# Breit–Pauli energy of 1s² ions with a screened hydrogenic function

## Statement

Two electrons are bound to a point nucleus of charge $Z$ and infinite mass. Hartree atomic units are used: lengths are in Bohr radii, energies are in hartrees ($E_\mathrm h$), and the speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant. The electrons form a spin singlet with the normalized spatial function

$$\Psi_\zeta=\varphi(r_1)\,\varphi(r_2),\qquad \varphi(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \zeta>0. \tag{1}$$

The expectation value of the Breit–Pauli operator, which is the relativistic correction of order $\alpha^2$, is

$$E_2=\alpha^2\zeta^3\left(Z-\frac54\,\zeta+\frac18\right). \tag{2}$$

The orbit–orbit interaction contributes nothing to it, and the same holds for any spatial function that depends on the two radii alone. The nonrelativistic energy is least at $\zeta=Z-5/16$, where

$$E_2=-\alpha^2\left(Z-\frac5{16}\right)^3\left(\frac Z4-\frac{33}{64}\right)=\alpha^2Z^4\left[-\frac14+\frac{3}{4Z}+O(Z^{-2})\right]. \tag{3}$$

If the ground-state eigenfunction of the nonrelativistic Hamiltonian is used in place of (1), the correction is

$$E_2^{\mathrm{eig}}=\alpha^2Z^4\left[-\frac14+\frac{1-\frac34\ln2}{Z}+O(Z^{-2})\right]. \tag{4}$$

The screened function therefore reproduces the leading term, but it gives 0.75 for the coefficient of $1/Z$, where the eigenfunction gives 0.4801.

**Premises.** The Breit–Pauli operator is taken in first order of perturbation theory, with $Z\alpha\ll1$ and an electron $g$ factor of 2. Radiative, recoil and nuclear-size terms are not part of the model. Equation (4) rests in addition on Rayleigh–Schrödinger perturbation theory in the electron repulsion, with $1/Z$ as the expansion parameter.

## Operators and conventions

Let $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, $\mathbf n=\mathbf r_{12}/r_{12}$ and $\mathbf p_i=-i\nabla_i$, and let $\mathbf s_i$ be the spin of electron $i$. The nonrelativistic Hamiltonian is

$$H_0=\sum_{i=1}^2\left(\frac{p_i^2}{2}-\frac Z{r_i}\right)+\frac1{r_{12}}.$$

The Breit–Pauli operator $H_2$ is the sum of seven terms. The mass–velocity term and the nuclear Darwin term are

$$H_{\mathrm{mv}}=-\frac{\alpha^2}{8}\left(p_1^4+p_2^4\right),\qquad H_{\mathrm{D1}}=\frac{\pi Z\alpha^2}{2}\left[\delta(\mathbf r_1)+\delta(\mathbf r_2)\right].$$

The two-electron Darwin term and the spin–spin contact term are

$$H_{\mathrm{D2}}=-\pi\alpha^2\,\delta(\mathbf r_{12}),\qquad H_{\mathrm c}=-\frac{8\pi\alpha^2}{3}\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12}).$$

With Cartesian indexes $a$ and $b$, the orbit–orbit term is

$$H_{\mathrm{oo}}=-\frac{\alpha^2}{2}\sum_{a,b}p_{1a}\,T_{ab}\,p_{2b},\qquad T_{ab}=\frac{\delta_{ab}+n_an_b}{r_{12}}.$$

The spin–orbit term, including its spin–other-orbit part, and the dipolar spin–spin term have the forms

$$H_{\mathrm{so}}=\mathbf A_1\cdot\mathbf s_1+\mathbf A_2\cdot\mathbf s_2,\qquad H_{\mathrm{dip}}=\alpha^2\,\frac{\mathbf s_1\cdot\mathbf s_2-3(\mathbf s_1\cdot\mathbf n)(\mathbf s_2\cdot\mathbf n)}{r_{12}^3},$$

where the vector operators $\mathbf A_i$ act on the spatial coordinates.

A matrix element $\langle\chi|p^4|\chi'\rangle$ means $\langle p^2\chi|p^2\chi'\rangle$, which equals the integral of $p^4$ between the two functions in momentum space. The average of a function $g$ of a scaled radius $x$ over a 1s density is written

$$\langle g\rangle_0=4\int_0^\infty x^2e^{-2x}g(x)\,dx.$$

From $\int_0^\infty x^ke^{-\lambda x}dx=k!/\lambda^{k+1}$ it follows that $\langle1\rangle_0=1$, $\langle1/x\rangle_0=1$ and $\langle1/x^2\rangle_0=2$.

## Problem 1. The screened exponent

Show that the expectation value of $H_0$ in the state (1) is $E_0=\zeta^2-2Z\zeta+\frac58\zeta$, and find its minimum.

**Solution.** Put $x=\zeta r$. The radial Laplacian applied to $\varphi$ gives

$$p^2\varphi=\zeta^2\left(\frac2x-1\right)\varphi. \tag{5}$$

Each electron thus has the kinetic energy $\frac12\zeta^2\langle2/x-1\rangle_0=\frac12\zeta^2$. Its energy of attraction to the nucleus is $-Z\zeta\langle1/x\rangle_0=-Z\zeta$.

By the shell theorem of electrostatics, one electron produces for the other the potential energy $\zeta J(x)$, with

$$J(x)=\frac4x\int_0^xt^2e^{-2t}dt+4\int_x^\infty t\,e^{-2t}dt=\frac1x-\left(1+\frac1x\right)e^{-2x}. \tag{6}$$

Its average is

$$\langle J\rangle_0=4\int_0^\infty\left[xe^{-2x}-(x+x^2)e^{-4x}\right]dx=4\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58.$$

The repulsion energy is therefore $\frac58\zeta$, and the three contributions add up to the stated $E_0$. Setting $dE_0/d\zeta=0$ gives the minimum

$$\zeta=Z-\frac5{16},\qquad E_0=-\left(Z-\frac5{16}\right)^2. \tag{7}$$

## Problem 2. Mass–velocity and nuclear Darwin terms

Show that, for any $\zeta$,

$$\langle H_{\mathrm{mv}}\rangle=-\frac54\alpha^2\zeta^4,\qquad\langle H_{\mathrm{D1}}\rangle=\alpha^2Z\zeta^3, \tag{8}$$

and check the result against the Dirac energy of a one-electron ion.

**Solution.** The expectation value of $p^4$ is the squared norm of the function (5):

$$\langle\varphi|p^4|\varphi\rangle=\zeta^4\left\langle\frac4{x^2}-\frac4x+1\right\rangle_0=(8-4+1)\,\zeta^4=5\zeta^4.$$

Multiplication by $-\alpha^2/8$ and by 2 for the two electrons gives the first part of (8).

The delta function picks out the orbital density at the nucleus, $\varphi(0)^2=\zeta^3/\pi$. Each electron contributes $\frac12\alpha^2Z\zeta^3$, which gives the second part. The factor $Z$ comes from the operator and the factor $\zeta^3$ from the wave function.

For a single electron with $\zeta=Z$ the two terms add up to

$$E_2^{(1s)}=\alpha^2Z^4\left(-\frac58+\frac12\right)=-\frac18\alpha^2Z^4. \tag{9}$$

The Dirac ground-state energy for a point nucleus with $Z\alpha<1$, less the rest energy, is

$$\frac{\sqrt{1-Z^2\alpha^2}-1}{\alpha^2}=-\frac{Z^2}{2}-\frac{\alpha^2Z^4}{8}+O(\alpha^4Z^6).$$

Its term of order $\alpha^2$ agrees with (9).

## Problem 3. Spin-dependent and contact terms

Show that the spin–orbit and dipolar terms have zero expectation value in the singlet, and that

$$\langle H_{\mathrm{D2}}\rangle=-\frac18\alpha^2\zeta^3,\qquad\langle H_{\mathrm c}\rangle=\frac14\alpha^2\zeta^3. \tag{10}$$

**Solution.** The singlet has $(\mathbf s_1+\mathbf s_2)^2=0$, and each spin has $s_i^2=3/4$, so that $\mathbf s_1\cdot\mathbf s_2=-3/4$. The singlet is also invariant under spin rotations. The spin average of a vector is therefore zero, and that of a second-rank tensor is a multiple of the unit tensor:

$$\langle\mathbf s_i\rangle=0,\qquad\langle s_{1a}s_{2b}\rangle=-\frac14\delta_{ab}.$$

The first relation removes $H_{\mathrm{so}}$. By the second, the numerator of $H_{\mathrm{dip}}$ averages to $-\frac34+\frac34=0$ for every direction $\mathbf n$.

In the singlet the contact term becomes $H_{\mathrm c}=2\pi\alpha^2\delta(\mathbf r_{12})$. Both $H_{\mathrm c}$ and $H_{\mathrm{D2}}$ then require the probability density for the two electrons to coincide:

$$\langle\delta(\mathbf r_{12})\rangle=\int\varphi^4\,d^3r=\frac{\zeta^6}{\pi^2}\,4\pi\int_0^\infty r^2e^{-4\zeta r}dr=\frac{\zeta^3}{8\pi}.$$

Multiplication by $-\pi\alpha^2$ and by $2\pi\alpha^2$ gives (10). Together the two terms raise the energy by $\frac18\alpha^2\zeta^3$.

## Problem 4. The orbit–orbit term

Let $\Psi(r_1,r_2)$ be a function of the two radii alone, not necessarily a product, for which the integral defining $\langle H_{\mathrm{oo}}\rangle$ converges absolutely. Prove that $\langle H_{\mathrm{oo}}\rangle=0$.

**Solution.** Let $\mathbf e_i=\mathbf r_i/r_i$. For such a function $\nabla_i\Psi=\mathbf e_i\,\partial\Psi/\partial r_i$. Letting $\mathbf p_1$ act to the left gives

$$\langle H_{\mathrm{oo}}\rangle=-\frac{\alpha^2}{2}\iint\frac{\partial\Psi^*}{\partial r_1}\frac{\partial\Psi}{\partial r_2}\,K\,d^3r_1\,d^3r_2,\qquad K=\sum_{a,b}e_{1a}T_{ab}\,e_{2b}.$$

All dependence on angles is in $K$. With $\mu=\mathbf e_1\cdot\mathbf e_2$ and $r_{12}^2=r_1^2+r_2^2-2r_1r_2\mu$,

$$K=\frac\mu{r_{12}}+\frac{(r_1-r_2\mu)(r_1\mu-r_2)}{r_{12}^3}=\frac{2\mu}{r_{12}}+\frac{\partial^2r_{12}}{\partial r_1\,\partial r_2},$$

where the derivatives are taken at fixed $\mu$.

Denote the angular average $\frac12\int_{-1}^1d\mu$ by a bar, and the smaller and larger radius by $r_<$ and $r_>$. In the Legendre expansion $1/r_{12}=\sum_l r_<^l\,r_>^{-l-1}P_l(\mu)$, orthogonality selects the term $l=1$ when the series is averaged with $\mu$. The average of $r_{12}$ is an elementary integral. The results are

$$\overline{\mu/r_{12}}=\frac{r_<}{3r_>^2},\qquad\overline{r_{12}}=\frac{(r_1+r_2)^3-|r_1-r_2|^3}{6r_1r_2}=r_>+\frac{r_<^2}{3r_>}.$$

For $r_1\ne r_2$ the function $r_{12}$ is smooth, so differentiation and averaging may be interchanged:

$$\overline K=\frac{2r_<}{3r_>^2}+\frac{\partial^2}{\partial r_<\,\partial r_>}\left(r_>+\frac{r_<^2}{3r_>}\right)=\frac{2r_<}{3r_>^2}-\frac{2r_<}{3r_>^2}=0.$$

The set $r_1=r_2$ has measure zero and contributes nothing to an absolutely convergent integral. Hence $\langle H_{\mathrm{oo}}\rangle=0$. The function (1) meets the condition, because its radial derivatives are bounded and decay exponentially, while $|K|\le2/r_{12}$.

## Problem 5. The sum and its expansion in 1/Z

Prove (2) and (3), and find how much each operator contributes to the coefficient $3/4$.

**Solution.** Adding (8) and (10), with zero for the other three terms, gives

$$E_2=\alpha^2\left(-\frac54\zeta^4+Z\zeta^3-\frac18\zeta^3+\frac14\zeta^3\right),$$

which is (2). Because of the negative quartic term, $E_0+E_2$ has no lower bound as $\zeta\to\infty$. In keeping with the first-order treatment of $H_2$, the exponent is fixed by minimizing $E_0$ and is then inserted in $E_2$.

With $\zeta=Z-5/16$ the two factors in (2) are

$$\zeta^3=Z^3-\frac{15}{16}Z^2+O(Z),\qquad Z-\frac54\zeta+\frac18=-\frac Z4+\frac{33}{64}.$$

In their product the coefficient of $Z^4$ is $-1/4$, and that of $Z^3$ is $\frac{33}{64}+\frac{15}{64}=\frac34$. This proves (3). The leading term is twice the one-electron value (9), and the closed form in (3) is negative for $Z>33/16$.

The separate terms expand as

$$-\frac54\zeta^4=-\frac54Z^4+\frac{25}{16}Z^3+O(Z^2),\qquad Z\zeta^3=Z^4-\frac{15}{16}Z^3+O(Z^2),\qquad\frac18\zeta^3=\frac18Z^3+O(Z^2).$$

The coefficient is thus made up as $\frac{25}{16}-\frac{15}{16}+\frac18=\frac34$.

## Problem 6. The eigenfunction to first order in 1/Z

From here on use the scaled coordinates $\mathbf x_i=Z\mathbf r_i$, with momenta and normalization referred to them, and let $u_0=e^{-x}/\sqrt\pi$. Show that, to first order in $1/Z$, the ground-state expectation value of a real, symmetric one-electron operator $w(1)+w(2)$ is

$$2\langle u_0|w|u_0\rangle+\frac4Z\langle u_1|w|u_0\rangle, \tag{11}$$

where $u_1=f(x)\,u_0$, $\langle f\rangle_0=0$ and

$$f'(x)=\frac58-\frac3{8x}-\frac3{16x^2}+\left(\frac12+\frac3{4x}+\frac3{16x^2}\right)e^{-2x}. \tag{12}$$

**Solution.** In the scaled coordinates

$$\frac{H_0}{Z^2}=h(1)+h(2)+\frac1{Z\,x_{12}},\qquad h=\frac{p^2}2-\frac1x,\qquad hu_0=-\frac12u_0.$$

Write the eigenfunction as $\Psi^{(0)}+\Psi^{(1)}/Z+\dots$, with $\Psi^{(0)}=u_0(x_1)u_0(x_2)$. The correction $\Psi^{(1)}$ is real, rotationally invariant and symmetric in the two electrons. It is chosen orthogonal to $\Psi^{(0)}$, which preserves the norm to first order. The first-order energy coefficient is $\langle J\rangle_0=5/8$, so

$$\left[h(1)+h(2)+1\right]\Psi^{(1)}=-\left(\frac1{x_{12}}-\frac58\right)\Psi^{(0)}.$$

Define $u_1(x_1)=\int u_0(x_2)\,\Psi^{(1)}\,d^3x_2$. This function is spherically symmetric and orthogonal to $u_0$, so $\langle f\rangle_0=0$. The first-order change of the expectation value is $(2/Z)\langle\Psi^{(1)}|w(1)+w(2)|\Psi^{(0)}\rangle$. Each of the two operators gives $\langle u_1|w|u_0\rangle$ in this matrix element, which proves (11).

Now multiply the first-order equation by $u_0(x_2)$ and integrate over $\mathbf x_2$. The operator $h(2)+\frac12$ drops out, and the repulsion turns into the potential (6):

$$\left(h+\frac12\right)u_1=-\left(J-\frac58\right)u_0. \tag{13}$$

With $u_1=fu_0$ this becomes

$$\frac{d}{dx}\left(x^2e^{-2x}f'\right)=2x^2e^{-2x}\left(J-\frac58\right).$$

A nonzero value of $x^2f'$ at the origin would make $f$ diverge as $1/x$. For finite $f$, integration from 0 to $x$ gives

$$x^2e^{-2x}f'=\left(\frac58x^2-\frac38x-\frac3{16}\right)e^{-2x}+\left(\frac12x^2+\frac34x+\frac3{16}\right)e^{-4x},$$

which is (12). The singular terms of (12) cancel at the origin, where $f'=x/4+O(x^2)$.

## Problem 7. The first-order function near the nucleus

Show that

$$f(0)=-\frac{19}{32}+\frac38\ln2,\qquad\left\langle\frac fx\right\rangle_0=-\frac5{32},\qquad\left\langle\frac f{x^2}\right\rangle_0=-\frac{17}{16}+\frac34\ln2, \tag{14}$$

and compare $f$ with its counterpart for the screened function.

**Solution.** Define the moments $M_k=\int_0^\infty x^ke^{-2x}f'\,dx$. In $M_0$ the terms with negative powers of $x$ form the derivative of $\frac3{16}(e^{-2x}-e^{-4x})/x$, which integrates to $-3/8$. In $M_1$ they form a multiple of the Frullani integral $\int_0^\infty(e^{-2x}-e^{-4x})\,dx/x=\ln2$. All other terms are powers times exponentials, and

$$M_0=\frac1{16},\qquad M_1=\frac3{16}(1-\ln2),\qquad M_2=\frac5{64}.$$

Integration by parts expresses the averages of $f$ through these moments:

$$\begin{aligned}\langle f/x^2\rangle_0&=2f(0)+2M_0,\\ \langle f/x\rangle_0&=f(0)+M_0+2M_1,\\ \langle f\rangle_0&=f(0)+M_0+2M_1+2M_2.\end{aligned}$$

The condition $\langle f\rangle_0=0$ fixes $f(0)$ through the last line. The first two lines then give the rest of (14).

In the scaled coordinates the screened orbital is

$$\left(1-\frac5{16Z}\right)^{3/2}e^{5x/(16Z)}\,u_0=\left[1+\frac{f_{\mathrm s}(x)}Z+O(Z^{-2})\right]u_0,\qquad f_{\mathrm s}=\frac5{16}\left(x-\frac32\right).$$

Since $\langle f_{\mathrm s}/x\rangle_0=-5/32$, the screened function reproduces the mean nuclear attraction through first order in $1/Z$. At the nucleus the two functions differ. The slope of $f_{\mathrm s}$ is $5/16$, while that of $f$ is zero, and $f_{\mathrm s}(0)$ = -0.4688 lies below $f(0)$ = -0.3338. To first order, screening by a single exponent lowers the density at the nucleus too much.

## Problem 8. The 1/Z coefficient of the eigenfunction

Prove (4), and locate the difference between (3) and (4).

**Solution.** The spin–orbit and dipolar terms vanish for any singlet, by Problem 3. Under the scaling, $H_{\mathrm{D2}}$, $H_{\mathrm c}$ and $H_{\mathrm{oo}}$ acquire the factor $\alpha^2Z^3$. To this order they are to be averaged with $\Psi^{(0)}$, which is (1) with $\zeta=Z$. By Problems 3 and 4 they contribute $\frac18\alpha^2Z^3$.

The remaining two terms become

$$H_{\mathrm{mv}}+H_{\mathrm{D1}}=\alpha^2Z^4\,[w(1)+w(2)],\qquad w=-\frac{p^4}8+\frac\pi2\,\delta(\mathbf x).$$

The first term of (11) gives $-\frac14\alpha^2Z^4$, by (9). The second gives the coefficient of $\alpha^2Z^3$. Its Darwin part is

$$4\cdot\frac\pi2\,f(0)\,u_0(0)^2=2f(0)=-\frac{19}{16}+\frac34\ln2.$$

For the mass–velocity part, the equation for $u_0$ and equation (13) give

$$p^2u_0=\left(\frac2x-1\right)u_0,\qquad p^2u_1=\left[\left(\frac2x-1\right)f-2\left(J-\frac58\right)\right]u_0.$$

Since $\langle f\rangle_0=0$ and $\langle J-\frac58\rangle_0=0$, their scalar product is

$$\langle p^2u_1|p^2u_0\rangle=4\left\langle\frac f{x^2}\right\rangle_0-4\left\langle\frac fx\right\rangle_0-4\left(\left\langle\frac Jx\right\rangle_0-\frac58\right).$$

From (6), $\langle J/x\rangle_0=4\left(\frac12-\frac14-\frac1{16}\right)=\frac34$. With (14) the scalar product equals $-\frac{33}8+3\ln2$. Multiplication by $4\cdot(-\frac18)$ gives the mass–velocity entry in the following table of coefficients of $\alpha^2Z^3$.

| Term | Screened function | Eigenfunction |
|---|---|---|
| Mass–velocity | $\frac{25}{16}$ = 1.5625 | $\frac{33}{16}-\frac32\ln2$ = 1.0228 |
| Nuclear Darwin | $-\frac{15}{16}$ = -0.9375 | $-\frac{19}{16}+\frac34\ln2$ = -0.6676 |
| Two-electron Darwin and contact | $\frac18$ | $\frac18$ |
| Orbit–orbit | 0 | 0 |
| Sum | $\frac34$ = 0.7500 | $1-\frac34\ln2$ = 0.4801 |

The last entry proves (4). The screened function overestimates the magnitude of both one-electron coefficients, and the two errors have opposite signs and cancel in part. What remains is

$$E_2-E_2^{\mathrm{eig}}=\frac{3\ln2-1}{4}\,\alpha^2Z^3+O(\alpha^2Z^2). \tag{15}$$

At this order the whole difference comes from the mass–velocity and nuclear Darwin terms.

## Problem 9. Application to C⁴⁺

For the ion C⁴⁺, with $Z$ = 6, find (a) the Breit–Pauli energy of the screened function, term by term, (b) the effect of the error in the $1/Z$ coefficient, and (c) the relativistic shift of the energy needed to ionize C⁴⁺ to C⁵⁺.

**Solution.** (a) Here $Z\alpha$ = 0.0438. Equation (7) gives $\zeta$ = 5.6875 and $E_0$ = -32.3477 $E_\mathrm h$, or -880.22 eV. The unit of the correction is $\alpha^2E_\mathrm h$ = 1.449 meV. Equations (8) and (10) give the following values.

| Term | Formula, in units of $\alpha^2E_\mathrm h$ | Value | In meV |
|---|---|---|---|
| Mass–velocity | $-\frac54\zeta^4$ | -1308.0 | -1895.3 |
| Nuclear Darwin | $Z\zeta^3$ | 1103.9 | 1599.5 |
| Two-electron Darwin | $-\frac18\zeta^3$ | -23.0 | -33.3 |
| Spin–spin contact | $\frac14\zeta^3$ | 46.0 | 66.6 |
| Orbit–orbit | 0 | 0 | 0 |
| Sum $E_2$ | $\zeta^3\left(Z-\frac54\zeta+\frac18\right)$ | -181.1 | -262.4 |

The nuclear Darwin term cancels the fraction $4Z/(5\zeta)$ of the mass–velocity term, here 84.4 %. The net correction is 0.030 % of $E_0$, and the total energy of the model is $E_0+E_2$ = -880.49 eV.

(b) The leading term $-\frac14\alpha^2Z^4$, common to (3) and (4), is -469.5 meV. When both series are cut after the $1/Z$ term, the screened function gives -234.7 meV and the eigenfunction gives -319.2 meV. The gap is the first term of (15), 84.5 meV. Relative to the magnitude of the leading term it is $(3\ln2-1)/Z$, or 18.0 %. The untruncated screened value, -262.4 meV, lies between the two truncated values.

The nuclear charge $Z$ is varied in the figure, which shows the closed form in (3) and the two truncated series, each divided by $\alpha^2Z^4$, with C⁴⁺ marked at $Z$ = 6. All three curves fall toward the common leading value $-1/4$, and the gap between the truncated series closes only as $(3\ln2-1)/(4Z)$. The closed form stays between them over the range shown and approaches the truncated screened series as $Z$ grows.

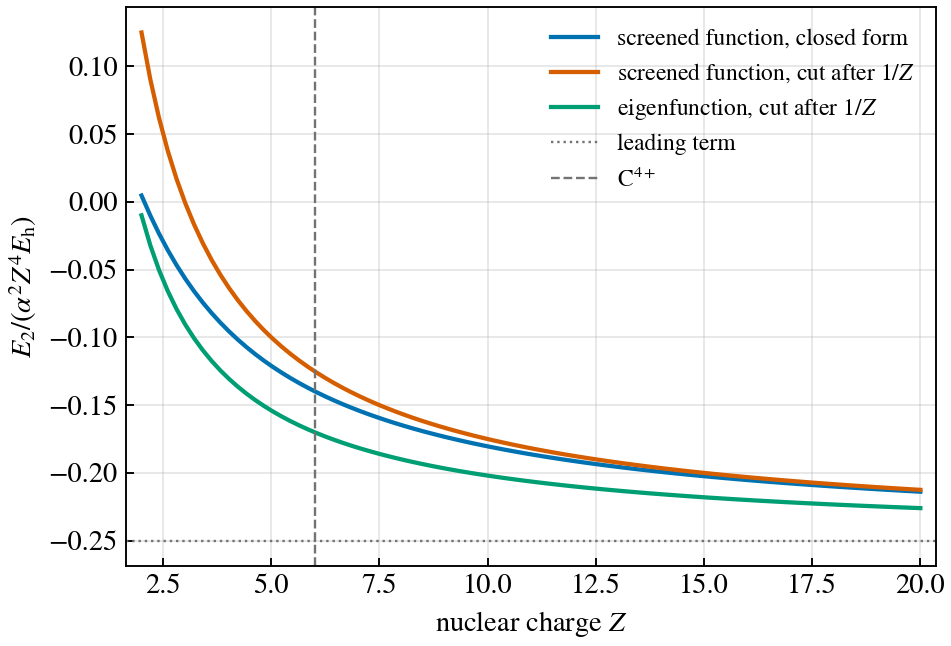

(c) The ion C⁵⁺ has the nonrelativistic energy $-Z^2/2$ and the correction (9). With the screened function the nonrelativistic ionization energy is $\zeta^2-Z^2/2$, or 390.4 eV. Its relativistic shift is

$$\Delta I=-\frac18\alpha^2Z^4-E_2=\alpha^2Z^3\left[\frac Z8-k+O(Z^{-1})\right],$$

where $k$ is the $1/Z$ coefficient in (3) or (4).

For the screened function $k=3/4$, and at the nuclear charge of carbon $Z/8=3/4$ as well. The two leading terms cancel, so the shift obtained from the closed form in (3), $\Delta I$ = 27.7 meV, comes entirely from lower powers of $Z$.

For the eigenfunction $k=1-\frac34\ln2$, and the same two terms leave the gap found in part (b), 84.5 meV. In C⁴⁺ the error of the screened function in the term of order $\alpha^2Z^3$ is thus 3.1 times the whole relativistic shift of the ionization energy that this function predicts.